\textbf{Question.} I grow silicon by low-temperature CVD and dope it with arsenic. Suppose that some arsenic rides on the growing surface when I shut its source off. Each new atomic layer buries a fraction of it, and some desorbs meanwhile. How long is the doping tail, and how does it respond to growth rate, desorption, burial fraction and layer thickness?

\textbf{Answer.} The tail is exponential, and its length is set by two lengths added in parallel: one for burial and one for desorption.

\textbf{Premises.} Layers of thickness $a$ grow at a constant rate $G$. Desorption is first order with rate constant $k_d$. As each layer closes, it buries a fraction $p$ of the dopant then on the surface, with $0<p<1$. Both $p$ and $k_d$ are independent of coverage and of $G$. After shut-off no dopant arrives, and buried dopant stays in its layer.

\textbf{Dimensional analysis.} The five quantities $L,a,G,k_d,p$ involve two dimensions, length and time, so they form three dimensionless groups:
\begin{equation}
\frac{L}{a}=f(p,\beta),\qquad \beta=\frac{k_d a}{G}.
\end{equation}
Here $\beta$ is the time to grow one layer divided by the mean desorption time $1/k_d$.

\textbf{The function $f$.} Let $N_n$ be the surface density after $n$ layers. During the next layer desorption leaves a fraction $e^{-\beta}$, and burial leaves $1-p$ of that:
\begin{equation}
N_{n+1}=(1-p)\,e^{-\beta}N_n .
\end{equation}
The concentration in the layer that starts at height $z_n=na$ above the shut-off plane is $c_n=p\,e^{-\beta}N_n/a$. Hence $c_n=c_0\,e^{-z_n/L}$ with
\begin{equation}
\frac1L=\frac{\lambda}{a}+\frac{k_d}{G},\qquad \lambda=-\ln(1-p).
\end{equation}
If $\lambda+\beta>1$, then $L<a$, and $L$ simply encodes the concentration ratio of successive layers.

\textbf{One ratio decides the regime.} Define
\begin{equation}
x=\frac{\beta}{\lambda}=\frac{k_d a}{\lambda G},\qquad L=\frac{a}{\lambda}\,\frac{1}{1+x}.
\end{equation}

\emph{Burial regime, $x\ll1$.} This is reached by large $G$, small $k_d$, small $a$, or $p\to1$, with the other parameters fixed:
\begin{equation}
L\simeq\frac a\lambda\left(1-\frac{k_d a}{\lambda G}\right).
\end{equation}
Faster growth therefore cannot lengthen the tail beyond $a/\lambda$. As $p\to1$, this length shrinks only logarithmically, as $a/\ln[1/(1-p)]$.

\emph{Desorption regime, $x\gg1$.} This is reached by small $G$, large $k_d$, large $a$, or small $p$ at fixed $\beta>0$:
\begin{equation}
L\simeq\frac{G}{k_d}\left(1-\frac{\lambda G}{k_d a}\right).
\end{equation}
For small $p$, the $\lambda$ in the correction becomes $p$ to first order.

Since $(1-x)(1+x)=1-x^2$, the first corrected form is too short by the fraction $x^2$ of $L$. The same algebra with $1/x$ gives $1/x^2$ for the second.

\textbf{Small burial fraction.} Expanding $\lambda=p+p^2/2+\dots$ gives
\begin{equation}
\frac1L=\frac pa+\frac{k_d}{G}+\frac{p^2}{2a}+O(p^3).
\end{equation}
The first two terms are the continuum law. Without desorption, $L=a/p-a/2+O(p)$, which diverges as $p\to0$. With desorption, $L$ tends to $G/k_d$ instead.

\textbf{Crossovers.} The two terms in $1/L$ are equal at $x=1$. Varying one parameter at a time puts the crossover at
\begin{equation}
G^*=\frac{k_d a}{\lambda},\quad k_d^*=\frac{\lambda G}{a},\quad a^*=\frac{\lambda G}{k_d},\quad p^*=1-e^{-\beta}.
\end{equation}
There $L$ is half of either limiting length. The local scaling exponent
\begin{equation}
\frac{\partial\ln L}{\partial\ln G}=\frac{x}{1+x}
\end{equation}
runs from 1 in slow growth to 0 in fast growth.

\textbf{Numbers for a model film.} Take a silicon-like film with an arsenic-like surface dopant and assumed parameters $a=$ 0.14 nm, $p=$ 0.01 and $k_d=$ 0.002 s$^{-1}$. These give $a/\lambda=$ 13.9 nm and $G^*=$ 0.0279 nm/s. The results below are the model's, at three chosen growth rates. The limit is $G/k_d$ in the first row and $a/\lambda$ in the other two.

\begin{center}
\begin{tabular}{ccccc}
$G$ (nm/s) & $x$ & $L$ (nm) & limit (nm) & corrected (nm)\\
\hline
0.002 & 13.9 & 0.9330 & 1.000 & 0.9282\\
0.1 & 0.279 & 10.89 & 13.93 & 10.05\\
1 & 0.0279 & 13.55 & 13.93 & 13.54
\end{tabular}
\end{center}

At 0.1 nm/s the crossover burial fraction is $p^*=$ 0.00280, and the local exponent is 0.218. The concentration falls tenfold over $L\ln10=$ 25.1 nm. Replacing $\lambda$ by $p$ there lengthens the calculated $L$ by 0.39\%.

To shorten this tail through the growth rate, $G$ must be lowered. Well below $G^*$, halving $G$ nearly halves $L$; well above it, $L$ stays close to $a/\lambda$.

$G$ is varied in the plot of $L$ and its two limiting lengths, with $a=$ 0.14 nm, $p=$ 0.01 and $k_d=$ 0.002 s$^{-1}$ held fixed. The full curve follows $G/k_d$ in slow growth and levels off towards $a/\lambda$ in fast growth. The two limits cross at $G^*$, where $L$ is half of either.

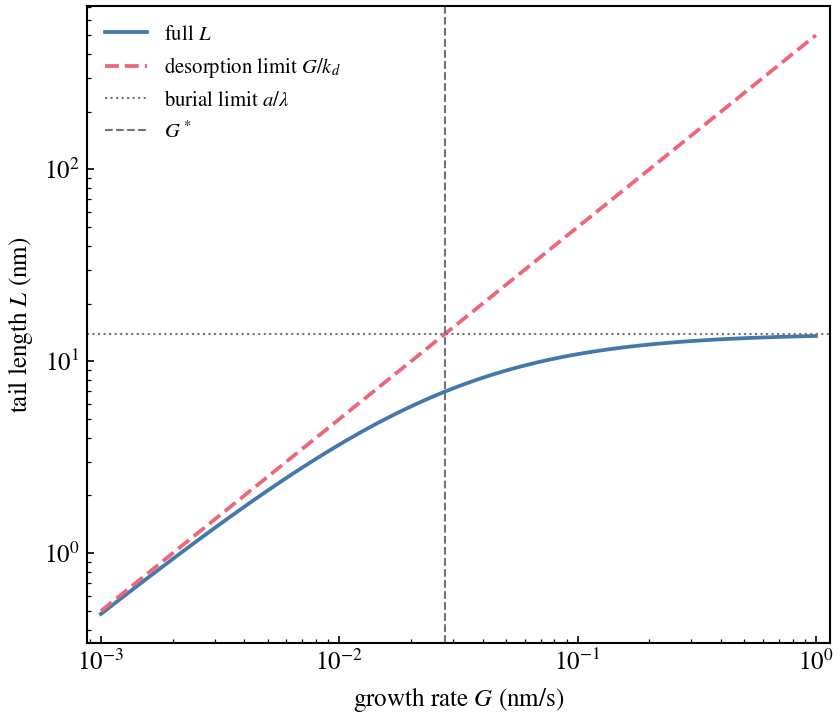

